## Appendix: Limits and scaling of the Gärtner law for the photoelectrochemical etch rate

### 1. Premises and rate law

A planar n-type semiconductor fills the half-space $x>0$, and its surface at $x=0$ touches the etchant. The absorbed photon flux $\Phi$ counts the photons per area and time that enter the solid and are absorbed there. Each creates one electron-hole pair, at the rate per volume

$$g(x)=\Phi\,\alpha\,e^{-\alpha x}.$$

Further premises are:

- In the depletion layer, $0<x<W$, no hole recombines and every hole drifts to the surface.
- In the neutral region, $x>W$, holes diffuse with coefficient $D$ and recombine with lifetime $\tau$, so that $L=\sqrt{D\tau}$. Their thermal density is set to zero.
- The hole density $p$ is stationary, vanishes at $x=W$ and tends to zero at large depth. The motion of the etched surface is left out of the hole balance.
- Every hole that arrives at the surface is used for dissolution, which takes $z$ holes per formula unit.

With $y=x-W$, the neutral region obeys

$$D\,p''-\frac{D}{L^2}\,p+g=0 .$$

Multiply by $u=e^{-y/L}$, which satisfies $u''=u/L^2$, and integrate over $y>0$. Two integrations by parts, with $p(0)=0$ and decay at large $y$, give the diffusive flux toward the surface:

$$D\,p'(0)=\int_0^\infty g\,e^{-y/L}\,dy=\Phi\,e^{-\alpha W}\,\frac{\alpha L}{1+\alpha L}.$$

A hole created at depth $x$ therefore counts with the collection probability $P(x)=1$ for $x<W$ and $P(x)=e^{-(x-W)/L}$ for $x>W$. The depletion layer supplies $\Phi(1-e^{-\alpha W})$. The sum of both fluxes is $J=\Phi\eta$, with the hole yield

$$\eta=\int_0^\infty \alpha e^{-\alpha x}P(x)\,dx=1-\frac{e^{-\alpha W}}{1+\alpha L}.$$

Each formula unit occupies the volume $V_m/N_A$, where $V_m$ is the molar volume and $N_A$ the Avogadro constant. The etch rate, the speed at which the surface recedes, is

$$v=\frac{V_m\Phi}{zN_A}\left[1-\frac{e^{-\alpha W}}{1+\alpha L}\right].$$

### 2. Dimensional analysis

The hole balance and its boundary conditions are linear, so $J$ is proportional to $\Phi$. The ratio $J/\Phi$ is dimensionless and can depend on $\alpha$, $W$, $D$ and $\tau$. These four quantities contain two dimensions, length and time, which leaves two independent groups. They may be chosen as

$$a=\alpha W,\qquad b=\alpha\sqrt{D\tau}=\alpha L .$$

Time enters through $D$ and $\tau$ alone, so these two must appear as the product $D\tau$. The rate then has the form

$$v=\frac{V_m\Phi}{zN_A}\,\eta(a,b),\qquad \eta(a,b)=1-\frac{e^{-a}}{1+b}.$$

The prefactor fixes three power laws: $v\propto\Phi$, $v\propto V_m$ and $v\propto 1/z$, each at fixed values of the other parameters. They hold at small and large values alike under the premises, and they have no crossover. At fixed absorbed power density $P_0$ and vacuum wavelength $\lambda$, $\Phi=P_0\lambda/(hc)$, so $v\propto P_0\lambda$ as long as $\alpha$ is held fixed.

Logarithmic slopes describe the remaining parameters. Define $S_q=\partial\ln v/\partial\ln q$ with the other parameters fixed. Differentiation gives

$$S_W=\frac{a}{(1+b)e^a-1},\qquad S_L=\frac{b}{(1+b)\,[(1+b)e^a-1]}.$$

Since $\alpha$ enters through $\alpha W$ and $\alpha L$,

$$S_\alpha=S_W+S_L .$$

### 3. Small and large values of each parameter

The leading terms and first corrections are collected here and derived below.

| Limit | Leading $\eta$ | First correction |
|---|---|---|
| $\alpha\to0$ | $\alpha(W+L)$ | $-\alpha^2(W^2/2+WL+L^2)$ |
| $\alpha\to\infty$, $L>0$ | $1$ | $-e^{-\alpha W}/(\alpha L)$ |
| $W\to0$ | $b/(1+b)$ | $+a/(1+b)$ |
| $W\to\infty$ | $1$ | $-e^{-a}/(1+b)$ |
| $L\to0$ | $1-e^{-a}$ | $+b\,e^{-a}$ |
| $L\to\infty$ | $1$ | $-e^{-a}/b$ |

**Absorption coefficient.** For $s\ge0$ the exponential obeys $1-s\le e^{-s}\le1$. Inserted with $s=\alpha x$ in the integral for $\eta$, this gives

$$\alpha M_0-\alpha^2M_1\le\eta\le\alpha M_0,$$

with the moments

$$M_0=\int_0^\infty P\,dx=W+L,\qquad M_1=\int_0^\infty xP\,dx=\frac{W^2}{2}+WL+L^2 .$$

The lower bound is also the expansion to second order. Weak absorption thus yields

$$v\simeq\frac{V_m\Phi}{zN_A}\,\alpha(W+L),$$

and the relative correction to it is $-\alpha M_1/M_0$. Drift and diffusion enter this leading term through the sum of their lengths.

For large $\alpha$ and $L>0$, expansion of $1/(1+\alpha L)$ in $1/(\alpha L)$ gives

$$1-\eta=\frac{e^{-\alpha W}}{\alpha L}\left[1-\frac{1}{\alpha L}+\dots\right].$$

The deficit $1-\eta$ falls as $1/\alpha$ if $W=0$, and exponentially if $W>0$.

**Depletion width.** For small $W$,

$$\eta=\frac{b}{1+b}+\frac{a}{1+b}-\frac{a^2}{2(1+b)}+\dots$$

The first term is a floor supplied by diffusion. Because $1-a\le e^{-a}\le1-a+a^2/2$, the sum of the first two terms exceeds $\eta$ by at most $a^2/[2(1+b)]$. For large $W$, the yield approaches one with the deficit $e^{-a}/(1+b)$. An increase of $W$ by $(\ln2)/\alpha$ halves this deficit.

**Diffusion length.** The identities

$$\frac1{1+b}=1-b+\frac{b^2}{1+b}=\frac1b-\frac1{b(1+b)}$$

give both limits with their remainders. For small $L$,

$$\eta=1-e^{-a}+b\,e^{-a}-\frac{b^2e^{-a}}{1+b}.$$

For large $L$,

$$\eta=1-\frac{e^{-a}}{b}+\frac{e^{-a}}{b(1+b)}.$$

To halve the deficit at fixed $W$, the factor $1+\alpha L$ must double, so $L$ must grow to $2L+1/\alpha$. The approach to full yield is algebraic in $L$ and exponential in $W$.

**Donor density and band bending.** Let the depletion layer have the uniform charge density $qN$, an abrupt inner edge and the static relative permittivity $\varepsilon$. Here $q$ is the elementary charge and $N$ the donor density. The field magnitude at depth $x$ is $qN(W-x)/(\varepsilon\varepsilon_0)$. Its integral across the layer is the potential drop $\psi$, hence

$$W=\sqrt{\frac{2\varepsilon\varepsilon_0\psi}{qN}} .$$

With $\alpha$ and $L$ independent of $N$ and $\psi$, the slopes are

$$S_\psi=-S_N=\frac{S_W}{2}=\frac{a}{2[(1+b)e^a-1]} .$$

For $N\to\infty$ the rate falls to the diffusive floor, with a correction proportional to $N^{-1/2}$. For $N\to0$ it rises to its full-yield value, with a deficit exponential in $-N^{-1/2}$. In the joint limit of small $a$ and $b$ the slope becomes $S_N=-W/[2(W+L)]$.

### 4. Where the crossovers lie

**From weak to full absorption.** The asymptotes $\eta=\alpha(W+L)$ and $\eta=1$ meet at

$$\alpha_c=\frac1{W+L}.$$

With $s=W/(W+L)$, the yield at this point is

$$\eta_c=1-\frac{e^{-s}}{2-s},\qquad \frac{d\eta_c}{ds}=\frac{(1-s)e^{-s}}{(2-s)^2}\ge0 .$$

It therefore lies between $1/2$, for pure diffusion, and $1-1/e$, for pure drift.

**From short to long diffusion length.** The asymptotes $1$ and $1/b$ of the factor $1/(1+b)$ meet at $\alpha L=1$. There the deficit is half of its value at $L=0$.

**Equal drift and diffusion supply.** The two fluxes agree when

$$1-e^{-a}=e^{-a}\frac{b}{1+b},\qquad\text{so}\qquad a_\times=\ln\frac{1+2b}{1+b}.$$

For small $b$ this is $a_\times=b-3b^2/2+\dots$, which means $W\simeq L$. For large $b$ it tends to $\ln2$ from below. Whenever $\alpha W\ge\ln2$, the depletion layer thus supplies more holes than the neutral region, whatever the finite value of $L$.

At fixed $W$ and $L$, the same condition fixes an absorption coefficient $\alpha_\times$. Consider

$$f(\alpha)=\ln\frac{1+2\alpha L}{1+\alpha L}-\alpha W,\qquad f'(\alpha)=\frac{L}{(1+2\alpha L)(1+\alpha L)}-W .$$

Here $f(0)=0$ and $f'$ decreases with $\alpha$, while $f\to-\infty$ at large $\alpha$. One positive root exists if $L>W$, and none if $L\le W$. For $L>W$ diffusion leads below the root and drift leads above it.

**Equal sensitivity to the two lengths.** The condition $S_W=S_L$ is $a=b/(1+b)$, or

$$W=\frac{L}{1+\alpha L},\qquad \alpha_s=\frac1W-\frac1L .$$

This $\alpha_s$ is positive if $L>W$. Above it $S_W>S_L$, so a sufficiently small relative change of $W$ alters the rate more than the same relative change of $L$.

**Strongest dependence on doping.** For $b>0$, $|S_N|$ vanishes at both small and large $a$. Setting its derivative with respect to $a$ to zero gives

$$(1-a_m)e^{a_m}=\frac1{1+b}.$$

The left side decreases from 1 without lower limit as $a_m$ grows from zero, so there is one root. With $\Lambda$ for the principal branch of the Lambert function, defined by $\Lambda(t)e^{\Lambda(t)}=t$,

$$a_m=1+\Lambda\!\left(-\frac{1}{e(1+b)}\right),\qquad |S_N|_{\max}=\frac{1-a_m}{2}.$$

The second result follows from $(1+b)e^{a_m}=1/(1-a_m)$. Since $a_m>0$ for $b>0$, the rate falls with doping more slowly than $N^{-1/2}$ at every doping.

**Lengths for a prescribed deficit.** Let the permitted deficit be $\delta$. At fixed $L$ the required depletion width is

$$W_\delta=\frac1\alpha\ln\frac{1}{\delta(1+\alpha L)},$$

provided that $\delta(1+\alpha L)<1$. At fixed $W$ the required diffusion length is

$$L_\delta=\frac1\alpha\left(\frac{e^{-\alpha W}}{\delta}-1\right),$$

provided that $\delta<e^{-\alpha W}$.

### 5. Numbers for n-type GaN in KOH at 325 nm

The surface normal lies along the c axis and the temperature is 300 K. The assumed dissolution reaction is

$$\mathrm{GaN}+4\,\mathrm{OH^-}+3\,h^+\rightarrow\mathrm{Ga(OH)_4^-}+\tfrac12\,\mathrm{N_2},$$

which conserves atoms and charge and gives the assumed hole number $z=$ 3. The photon energy is 3.81 eV. It exceeds the band gap of 3.44 eV (compiled value, Wing 2021), as band-to-band generation requires.

The given absorbed power density is 10 mW cm$^{-2}$, equivalent to $\Phi=$ 1.64 × 10¹⁶ cm$^{-2}$ s$^{-1}$. The given donor density is 10¹⁷ cm$^{-3}$, and the static dielectric constant along c is 10.4 (compiled value, Ioffe Institute). The model further uses an assumed band bending $\psi=$ 1 V, an assumed absorption coefficient $\alpha=$ 10⁵ cm$^{-1}$, an assumed diffusion length $L=$ 200 nm and an assumed molar volume $V_m=$ 14 cm$^3$ mol$^{-1}$. All rates, yields and crossovers below are results of this model.

The depletion width is 107 nm, so $\alpha W=$ 1.07 and $\alpha L=$ 2. Drift supplies the fraction 0.658 of the absorbed photon flux as holes, and diffusion supplies 0.228. Their sum is $\eta=$ 0.886, and the etch rate is 1.12 nm s$^{-1}$. Full yield would give 1.27 nm s$^{-1}$.

**Variation of doping.** Band bending, $\alpha$, $L$ and $\Phi$ are held fixed.

| $N$ (cm$^{-3}$) | $W$ (nm) | $\eta$ | $v$ (nm s$^{-1}$) | $S_N$ |
|---|---|---|---|---|
| 10¹⁶ | 339 | 0.989 | 1.25 | −0.0193 |
| 10¹⁷ | 107 | 0.886 | 1.12 | −0.0690 |
| 10¹⁸ | 33.9 | 0.763 | 0.967 | −0.0528 |
| 10¹⁹ | 10.7 | 0.701 | 0.888 | −0.0229 |

The diffusive floor is $\eta=$ 0.667. At the highest doping in the table, the floor plus its first correction gives 0.7024, against 0.7006 from the full law.

The supplies from drift and diffusion are equal at $W=$ 51.1 nm, which corresponds to $N=$ 4.41 × 10¹⁷ cm$^{-3}$. The given donor density lies below this value, on the side where drift leads. The dependence on doping is strongest at $N=$ 1.56 × 10¹⁷ cm$^{-3}$, where $|S_N|=$ 0.0706.

**Variation of absorption.** The width $W$, the length $L$ and the flux $\Phi$ keep the values of the given case.

| $\alpha$ (cm$^{-1}$) | $\alpha W$ | $\alpha L$ | $\eta$ | $1-\eta$ | $S_\alpha$ |
|---|---|---|---|---|---|
| 10³ | 0.0107 | 0.0200 | 0.0301 | 0.970 | 0.979 |
| 10⁴ | 0.107 | 0.200 | 0.251 | 0.749 | 0.816 |
| 10⁵ | 1.07 | 2 | 0.886 | 0.114 | 0.224 |
| 10⁶ | 10.7 | 20 | 1.00 | 1.05 × 10⁻⁶ | 1.23 × 10⁻⁵ |

In the second row, the bounds from the moments are 0.240 and 0.307, and they enclose the yield 0.251.

The three crossovers in absorption coefficient are $\alpha_c=$ 3.26 × 10⁴ cm$^{-1}$, $\alpha_\times=$ 2.94 × 10⁴ cm$^{-1}$ and $\alpha_s=$ 4.33 × 10⁴ cm$^{-1}$. At $\alpha_c$ the yield is 0.573. The assumed $\alpha$ exceeds all three. The model therefore stands beyond the crossing to full absorption, drift supplies more holes than diffusion, and $S_W$ exceeds $S_L$.

How does the hole yield pass from weak to full absorption, and which supply leads on the way? The plot shows $\eta$, its drift and diffusion parts and the two asymptotes against $\alpha$, with $W=$ 107 nm and $L=$ 200 nm held fixed. The yield leaves the line $\alpha(W+L)$ and bends toward one around $\alpha_c$, while the diffusion supply, which leads at small $\alpha$, passes through a maximum and falls as the drift supply keeps rising.

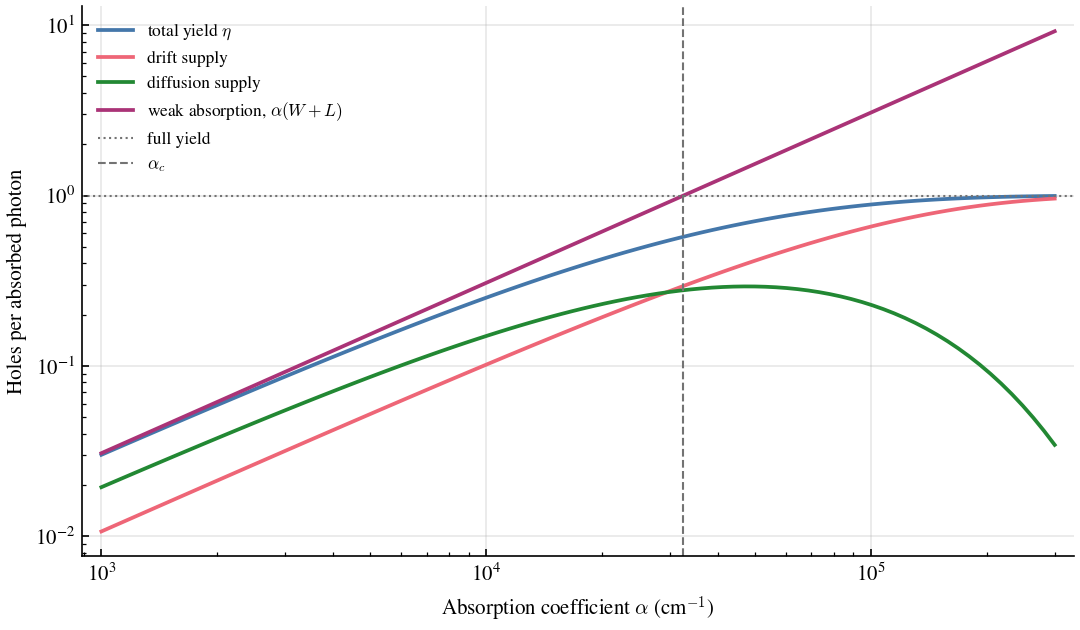

**Prescribed deficit.** For $\delta=$ 0.01, the width must grow to 351 nm at the assumed $L$. At fixed band bending this requires a donor density of 9.35 × 10¹⁵ cm$^{-3}$. If the width stays at its value for the given doping, the diffusion length must instead reach 3320 nm. The required diffusion length is larger than the required depletion width by the factor 9.48.